# Early failures from chip-to-chip variation of oxide thickness

## Premises and notation

A population of chips is held at constant voltage and temperature. A chip fails at the first breakdown of its gate oxide. Three premises define the model.

- **P1.** Each chip has a single oxide thickness $d=d_0+x$. The deviation $x$ varies from chip to chip as a Gaussian variable on the whole real axis, with mean zero and standard deviation $s>0$. A chip with $x=0$ is called nominal.
- **P2.** A chip with deviation $x$ has failed by time $t$ with probability $1-e^{-H}$, where $H=[t/\eta(x)]^b$ is its cumulative hazard and $\eta(x)$ its scale life. The Weibull slope $b>0$ is the same for all chips.
- **P3.** The scale life obeys $\ln[\eta(x)/\eta_0]=cx$ with a constant $c>0$, so a thinner oxide has a shorter scale life.

Angle brackets denote averages over the chips. The standard Gaussian density is $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$, and $\Phi$ is its cumulative distribution function.

## Problem 1. From one chip to the population

Express the hazard of a chip through the nominal hazard $H_0=(t/\eta_0)^b$ and a standard Gaussian variable. Write the failed fraction $F$ of the population as an integral.

**Solution.** By P3, $\eta(x)=\eta_0e^{cx}$, and P2 gives

$$H=\left(\frac{t}{\eta_0}\right)^b e^{-bcx}=H_0e^{-bcx}.$$

Put $z=-x/s$. By P1 this variable has the density $\varphi$, and positive $z$ means a thin oxide. Then

$$H=H_0e^{\sigma z},\qquad \sigma=bcs. \tag{1}$$

The dimensionless number $\sigma$ is the standard deviation of $\ln H$ among the chips. By the law of total probability, the failed fraction is the average of the single-chip failure probability:

$$F=\left\langle 1-e^{-H}\right\rangle=\int_{-\infty}^{\infty}\varphi(z)\left[1-\exp\left(-H_0e^{\sigma z}\right)\right]dz. \tag{2}$$

The bracket increases with $H_0$ at every $z$ and lies between 0 and 1. Hence $F$ rises continuously and strictly from 0 to 1 as $t$ runs from zero to infinity.

## Problem 2. Moments of the hazard

Find $\langle H^n\rangle$ for positive integers $n$, and compare the mean hazard with the median hazard.

**Solution.** Completing the square gives

$$n\sigma z-\frac{z^2}{2}=\frac{n^2\sigma^2}{2}-\frac{(z-n\sigma)^2}{2},$$

which is equivalent to

$$\varphi(z)\,e^{n\sigma z}=e^{n^2\sigma^2/2}\,\varphi(z-n\sigma). \tag{3}$$

The shifted Gaussian integrates to one, so

$$\langle H^n\rangle=H_0^n\,e^{n^2\sigma^2/2}. \tag{4}$$

In particular,

$$\langle H\rangle=KH_0,\qquad K=e^{\sigma^2/2}=e^{b^2c^2s^2/2}. \tag{5}$$

Since $H$ increases with $z$ and the median of $z$ is zero, the median hazard is $H_0$. The mean exceeds it by the factor $K>1$. The excess arises because two chips at $+z$ and $-z$ have the average hazard $H_0\cosh\sigma z$: the thin chip gains more hazard than the thick chip loses.

## Problem 3. The early failure fraction

(a) Bound $1-e^{-H}$ by polynomials in $H$. (b) Deduce an approximation to $F$ with a bound on its relative error. (c) Decide whether $H_0\ll1$ suffices for that approximation.

**Solution.** (a) Integration by parts verifies the identity

$$1-e^{-H}=H-R,\qquad R=\int_0^H(H-w)\,e^{-w}\,dw.$$

For $w\ge0$ the factor $e^{-w}$ is positive and lies between $1-w$ and 1. Inserting these limits gives

$$0\le R\le\frac{H^2}{2},\qquad R\ge\frac{H^2}{2}-\frac{H^3}{6}.$$

These inequalities hold for every $H\ge0$. They can therefore be averaged over the whole population, including the thin chips whose hazard is large.

(b) Averaging the identity gives $F=KH_0-\langle R\rangle$. Define the relative deficit $\delta=\langle R\rangle/\langle H\rangle$, so that $F=KH_0(1-\delta)$. Equation (4) supplies the two ratios

$$\varepsilon\equiv\frac{\langle H^2\rangle}{\langle H\rangle}=H_0e^{3\sigma^2/2},\qquad \frac{\langle H^3\rangle}{\langle H\rangle}=H_0^2e^{4\sigma^2}=K^2\varepsilon^2.$$

The inequalities of part (a) become

$$0\le\delta\le\frac{\varepsilon}{2},\qquad \delta\ge\frac{\varepsilon}{2}-\frac{K^2\varepsilon^2}{6}. \tag{6}$$

The first pair encloses the failed fraction:

$$KH_0\left(1-\frac{\varepsilon}{2}\right)\le F\le KH_0. \tag{7}$$

Under P1 to P3 the result is thus

$$\boxed{F\simeq H_0\,e^{b^2c^2s^2/2}\quad\text{provided}\quad H_0\,e^{3b^2c^2s^2/2}\ll1.} \tag{8}$$

The condition implies $H_0\ll1$, so a population of nominal chips would have the failed fraction $1-e^{-H_0}\simeq H_0$. The factor $K$ is therefore the enhancement of early failures by the thickness variation. By (6), $\delta/\varepsilon\to1/2$ as $H_0\to0$ at fixed $\sigma$, so the coefficient $1/2$ in the error bound cannot be lowered.

(c) It does not suffice. For any fixed $H_0<1$, a spread with $\sigma^2>2\ln(1/H_0)$ makes $KH_0$ exceed one, whereas $F$ cannot exceed one. The condition must involve the spread as well as the nominal hazard.

## Problem 4. Which chips fail first

Find the thickness distribution of the failed chips in the limit $\varepsilon\to0$, and bound the error of using it at finite $\varepsilon$.

**Solution.** By Bayes' theorem, the density of $z$ among the chips that have failed by time $t$ is

$$g(z)=\frac{\varphi(z)\left(1-e^{-H}\right)}{F}.$$

Replace $1-e^{-H}$ by $H$ and $F$ by $KH_0$. Equation (3) with $n=1$ then gives the normalised density

$$g_0(z)=\frac{\varphi(z)\,H}{KH_0}=\varphi(z-\sigma).$$

Because $1-e^{-H}\le H$, the two densities satisfy $(1-\delta)g\le g_0$. The probability of any set of $z$ values under $g$ thus exceeds that under $g_0$ by at most $\delta$. The same argument applied to the complementary set bounds the difference in the other direction. The two probabilities differ by at most $\delta\le\varepsilon/2$.

In the limit, the failed chips have a Gaussian thickness distribution with the unchanged standard deviation $s$ and the mean deviation

$$\bar x_{\mathrm f}=-s\sigma=-bcs^2. \tag{9}$$

Chips with $x<-ks$ make up the fraction $\Phi(-k)$ of the population, but the fraction $\Phi(\sigma-k)$ of the early failures.

The average of $H$ with the weight $g_0$ is $\langle H^2\rangle/\langle H\rangle=\varepsilon$. The condition in (8) therefore asks for a small hazard among the chips that supply the mean hazard.

## Problem 5. Time to a prescribed failed fraction

Let $t_p$ be the time at which $F=p$, with $0<p<K^{-2}/2$. Enclose $t_p$ between two bounds and compare it with the corresponding time for nominal chips.

**Solution.** Put $u=KH_0$. This can be written as

$$u=\left(\frac{t}{\eta_{\mathrm{eff}}}\right)^b,\qquad \eta_{\mathrm{eff}}=\eta_0K^{-1/b}=\eta_0\,e^{-bc^2s^2/2}. \tag{10}$$

Since $\varepsilon=K^2u$, the bounds (7) read

$$u-\frac{K^2u^2}{2}\le F\le u.$$

At $u=p$ the right inequality gives $F\le p$. The left side equals $p$ at the smaller root of a quadratic equation,

$$u_+=\frac{2p}{1+\sqrt{1-2pK^2}},$$

and there $F\ge p$. As $F$ increases with time, it reaches $p$ between these two values of $u$:

$$1\le\frac{t_p}{\eta_{\mathrm{eff}}\,p^{1/b}}\le\left[\frac{2}{1+\sqrt{1-2pK^2}}\right]^{1/b}. \tag{11}$$

Nominal chips reach the same fraction at $t_{p,0}=\eta_0[-\ln(1-p)]^{1/b}$. For $K^2p\ll1$ it follows that

$$t_p\simeq\eta_{\mathrm{eff}}\,p^{1/b},\qquad \frac{t_p}{t_{p,0}}\simeq e^{-bc^2s^2/2}. \tag{12}$$

The exponent of the life ratio contains $b$, whereas that of the enhancement contains $b^2$. As $t\to0$, the Weibull ordinate $\ln[-\ln(1-F)]$ approaches $b\ln(t/\eta_{\mathrm{eff}})$. Plotted against $\ln t$, this asymptote has the single-chip slope $b$ and lies $\sigma^2/2$ above the nominal line.

## Problem 6. Thickness sensitivity and projection from stress

Assume the model law $\eta=\tau\exp(-\gamma V/d)$, where $V>0$ is the voltage across the oxide and $\tau$ and $\gamma$ are positive constants. Take $b$ to be independent of voltage. Find $c$, and project the scale life from a stress voltage $V_{\mathrm{st}}$ to a lower use voltage $V$ at the same temperature and oxide area.

**Solution.** Subtracting the nominal value of $\ln\eta$ gives

$$\ln\frac{\eta(x)}{\eta_0}=\gamma V\left(\frac1{d_0}-\frac1{d_0+x}\right)=\frac{cx}{1+x/d_0},\qquad c=\frac{\gamma V}{d_0^2}. \tag{13}$$

The tangent of this function at $x=0$ is $cx$. We adopt the tangent as premise P3 at each voltage and call the result the linear model.

If nominal chips have the scale life $\eta_{\mathrm{st}}$ under stress, their scale life in use is

$$\eta_0=A\,\eta_{\mathrm{st}},\qquad A=\exp\frac{\gamma(V_{\mathrm{st}}-V)}{d_0}. \tag{14}$$

Because $c$ is proportional to voltage, the enhancement $K$ is larger under stress than in use. Applying (10) at both voltages gives the acceleration factor of the early failures, defined as the ratio of the two values of $\eta_{\mathrm{eff}}$:

$$A_{\mathrm{eff}}=A\exp\frac{b\gamma^2s^2\left(V_{\mathrm{st}}^2-V^2\right)}{2d_0^4}. \tag{15}$$

A projection of the nominal scale life uses $A$, followed by (8) with $c$ evaluated at the use voltage.

## Problem 7. A 5 nm input–output oxide

An input–output SiO₂ gate oxide has the mean thickness $d_0$ = 5 nm and the chip-to-chip standard deviation $s$ = 0.05 nm. Describe it by the linear model with the assumed parameters $b$ = 4 and $\gamma$ = 40 nm/V, and an assumed nominal scale life of 100 s at the stress voltage 5.5 V. All results below belong to this model oxide. The use voltage is 3.3 V, and the failed fraction after a service time of 3 × 10⁸ s must not exceed $p$ = 3 × 10⁻⁵.

(a) Find the enhancement and the acceleration factors. (b) Decide whether the target is met. (c) Find $t_p$ and describe the failed chips. (d) Find a spread that guarantees the target. (e) Compare (8) with the integral (2), also for twice and three times the spread, and find the effect of the curvature in (13).

**Solution.** (a) Equations (13), (1) and (5) give $c$ = 5.28 per nm, $\sigma$ = 1.06 and the enhancement

**$K$ = 1.75.**

A thickness spread of 1.0 % thus raises the early failure fraction by 74.6 %. Equation (14) gives $A$ = 4.40 × 10⁷, and (15) gives $A_{\mathrm{eff}}/A$ = 1.28.

(b) The nominal scale life in use is $\eta_0$ = 4.40 × 10⁹ s. At the end of service the nominal hazard is $H_0$ = 2.16 × 10⁻⁵, and $\varepsilon$ = 1.15 × 10⁻⁴. The condition in (8) is met, with a relative error of at most 5.75 × 10⁻⁵. The failed fraction is

**$F\simeq KH_0$ = 3.77 × 10⁻⁵.**

Nominal chips would fail with probability 2.16 × 10⁻⁵, which is below $p$. For the population, the lower bound in (7) lies above $p$. The population misses the target that nominal chips meet.

(c) Nominal chips reach $p$ at $t_{p,0}$ = 3.26 × 10⁸ s. By (12) the population reaches it at $t_p$ = 2.83 × 10⁸ s, before the end of service. The life ratio is 0.870, and (11) limits the relative error of this $t_p$ to 1.1 × 10⁻⁵.

By (9), the mean thickness of the failed chips lies 0.0528 nm below nominal. For $k$ = 2, chips with $x<-ks$ form 2.28 % of the population and supply 17.3 % of the failures.

(d) Since $F\le KH_0$ and here $H_0<p$, the condition $KH_0\le p$ guarantees the target in the linear model. Solving it for the spread gives

$$s\le\frac{\sqrt{2\ln(p/H_0)}}{bc}.$$

The right side equals 0.0384 nm.

(e) Integrate (2) numerically over $|z|\le z_{\max}$, with $z_{\max}$ = 10, at the same $H_0$. The bracket in (2) is at most one, so the omitted tails contribute at most $2\Phi(-z_{\max})$ = 1.5 × 10⁻²³ to $F$.

| $s$ (nm) | $\sigma$ | $K$ | $F/H_0$ from (2) | $\delta$ | $\varepsilon/2$ |
|---|---|---|---|---|---|
| 0.05 | 1.06 | 1.746 | 1.746 | 5.75 × 10⁻⁵ | 5.75 × 10⁻⁵ |
| 0.10 | 2.11 | 9.302 | 9.234 | 0.00737 | 0.00869 |
| 0.15 | 3.17 | 151.1 | 94.60 | 0.374 | 37.3 |

In the first two rows $\varepsilon$ is small, and (8) agrees with the integral to better than one per cent. In the third row $\varepsilon$ exceeds one, and $KH_0$ overestimates $F$ by the factor 1.60, although $H_0$ is unchanged.

To retain the curvature in (13), replace $\sigma z$ in (2) by $\sigma z/(1-sz/d_0)$ and integrate over the same interval. For $s$ = 0.05 nm this gives $F/H_0$ = 1.79, which is 2.3 % above the value of the linear model. The failed fraction is then 3.86 × 10⁻⁵, so the 5 nm model oxide misses the target with the curved law as well.

The approximation $KH_0$ follows the integral (2) at small spreads and pulls away above it as $\varepsilon$ nears and passes one, the value reached at $s$ = 0.13 nm. The plot shows the failed fraction at the end of service against $s$, with $d_0$ = 5 nm, $b$ = 4, $V$ = 3.3 V and $H_0$ = 2.16 × 10⁻⁵ held fixed. The linear model crosses the target $p$ near $s$ = 0.0384 nm, and the curved law gives a larger failed fraction than the integral (2) at every spread.

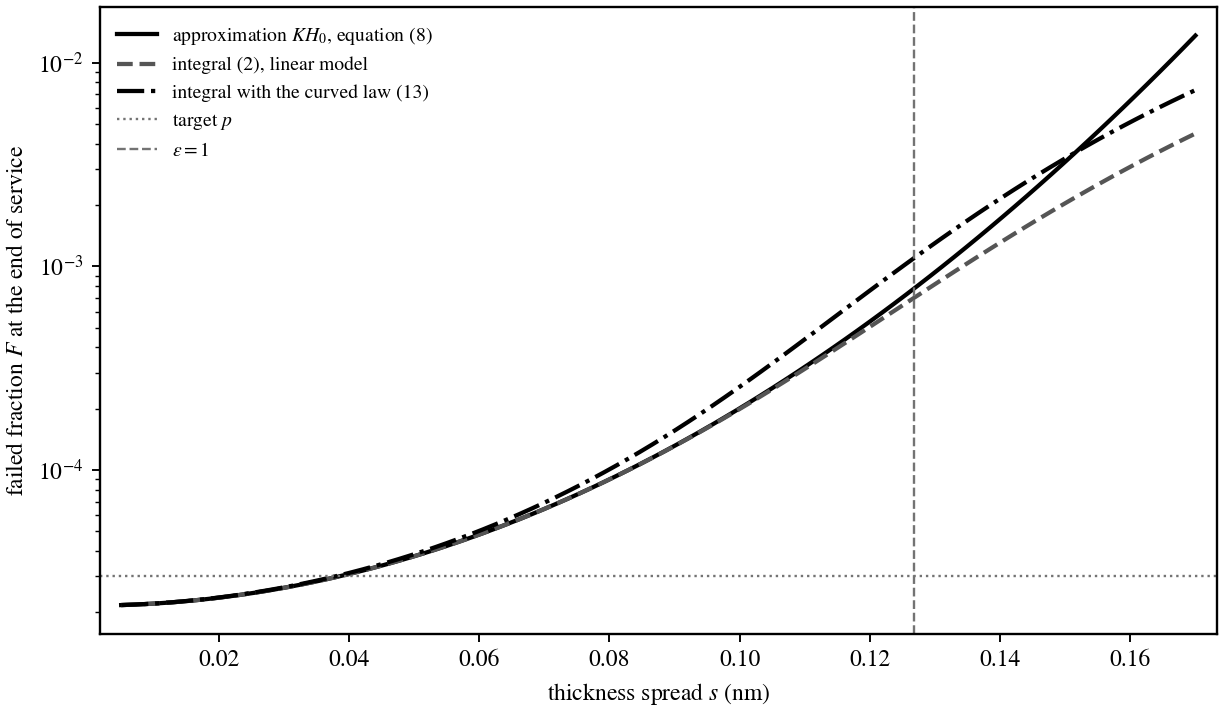

